# Solution key: utilisation and good output when queued dies collect particles

**Problem.** One station processes lots of 2000 large logic dies. At utilisation $u$, with $0<u<1$, it completes $u/t_0$ lots per unit time, where $t_0$ is the process time per lot. Each lot has the same cycle time $T=t_0/(1-u)$, made up of a wait followed by processing.

Airborne particles land on a die during the wait alone. They arrive independently at a constant flux $\phi$ per unit area and time, and the first one kills the die. All other losses are set to zero. Find the utilisation that maximises the output of good dies, evaluate it, and compare it with the general statement.

**Data.** The die area is $A=$ 6 cm², and the process time is $t_0=$ 1800 s. The flux of killing particles is an assumed parameter, $\phi=$ 3 × 10⁻⁶ cm⁻² s⁻¹. The numerical results therefore belong to this model.

## (a) Yield of the two-state die

A die is either clean or hit. Its probability $p$ of being clean after waiting a time $t$ obeys

$$\frac{dp}{dt}=-A\phi\,p,\qquad p(0)=1,$$

so $p(t)=e^{-A\phi t}$. The wait is

$$W=T-t_0=\frac{t_0u}{1-u}.$$

With the dimensionless constant $k=A\phi t_0>0$, the yield is

$$Y(u)=\exp\left[-\frac{ku}{1-u}\right]=e^{k}\exp\left[-\frac{k}{1-u}\right].$$

The factor $e^k$ appears because particles do not land during processing. It does not depend on $u$.

## (b) Optimum in closed form

Let $N$ be the number of dies per lot. The expected good output per unit time is

$$G(u)=\frac{N}{t_0}\,u\,Y(u).$$

Its logarithmic derivative is

$$\frac{G'(u)}{G(u)}=\frac1u-\frac{k}{(1-u)^2}
=\frac{u^2-(2+k)u+1}{u(1-u)^2}.$$

The numerator equals $1$ at $u=0$ and $-k$ at $u=1$. Its two roots have product $1$, so exactly one lies between 0 and 1:

$$\boxed{u^*=1+\frac k2-\sqrt{k+\frac{k^2}{4}}}$$

The derivative changes from positive to negative there. Hence $u^*$ is the global maximum on $0<u<1$, strictly below full utilisation.

The stationarity condition $(1-u^*)^2=ku^*$ also gives the yield at the optimum:

$$Y(u^*)=\exp\left[-\frac{ku^*}{1-u^*}\right]=e^{-(1-u^*)}.$$

The mean number of killing particles per die at the optimum thus equals the idle fraction of the station.

## (c) Numbers

The data give $k=$ 0.0324 and $u^*=$ 0.8355. The table compares this optimum with one lower and one higher utilisation.

| Utilisation | Yield | Good dies per second |
|---|---:|---:|
| 0.7 | 0.927 | 0.721 |
| 0.835 (optimum) | 0.848 | 0.787 |
| 0.95 | 0.540 | 0.570 |

At the higher utilisation the station completes more lots, but the loss of yield outweighs the gain.

The output in dies per second is plotted against utilisation for all completed dies and for good dies alone, with $N=$ 2000, $t_0=$ 1800 s and $k=$ 0.0324 held fixed. The good output stays close to the total at low utilisation, peaks at the marked $u^*$ and then drops steeply as full utilisation is approached.

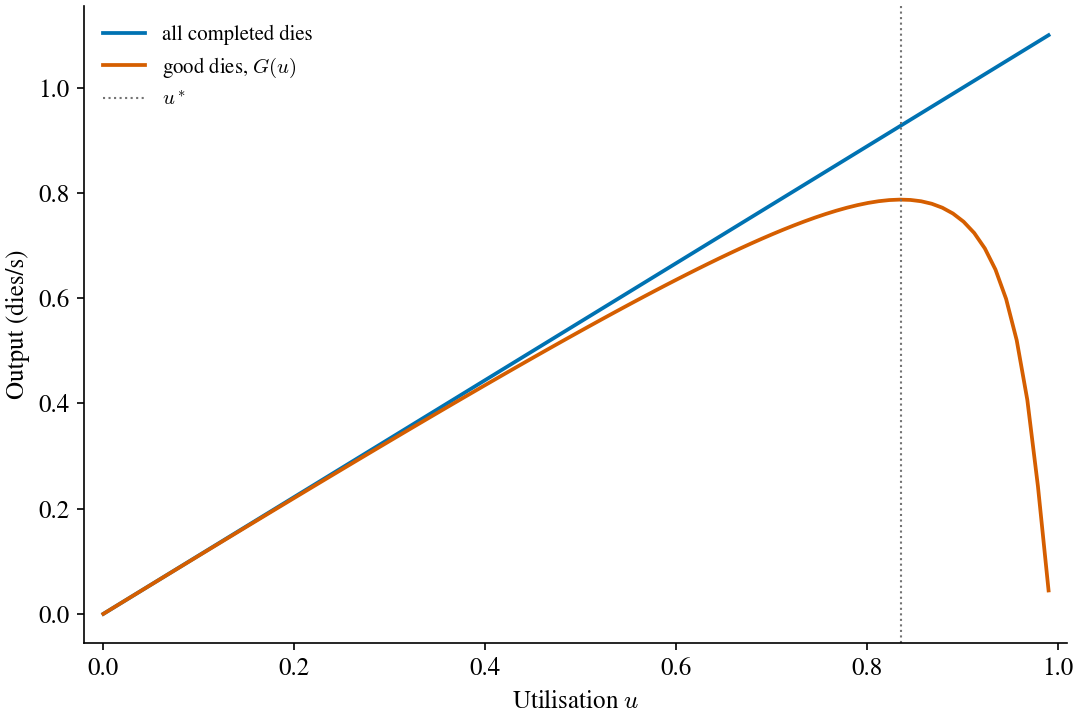

## (d) Comparison with the general statement

Consider any line with throughput $Bu$, cycle time $C/(1-u)$ and yield $Y_0\exp[-k/(1-u)]$, where $B$, $C$, $Y_0$ and $k$ are positive and independent of $u$. Its good output is

$$G(u)=BY_0\,u\exp\left[-\frac{k}{1-u}\right].$$

The prefactor $BY_0$ drops out of $G'/G$, so the optimum is the boxed result. The single station is the case $B=N/t_0$, $C=t_0$ and $Y_0=e^k$. It reproduces the general optimum exactly.

## (e) Why the common wait matters

Replace the common wait by a random one with the same mean. Let the wait be zero with probability $1-u$, and otherwise exponentially distributed with mean $t_0/(1-u)$. Averaging $e^{-A\phi W}$ gives

$$Y_r(u)=(1-u)+u\,\frac{1-u}{1-u+k}=\frac{(1+k)(1-u)}{1-u+k}.$$

Setting the derivative of $\ln(uY_r)$ to zero yields

$$u^2-2(1+k)u+1+k=0.$$

The left side is positive at $u=0$ and equals $-k$ at $u=1$, so the root between them is the maximum:

$$u_r^*=1+k-\sqrt{k(1+k)}.$$

For the same data $u_r^*=$ 0.8495, which is higher than $u^*$. The mean cycle time alone therefore does not fix the optimum. The boxed result follows from the stated exponential dependence of yield on $1/(1-u)$, which the common wait supplies.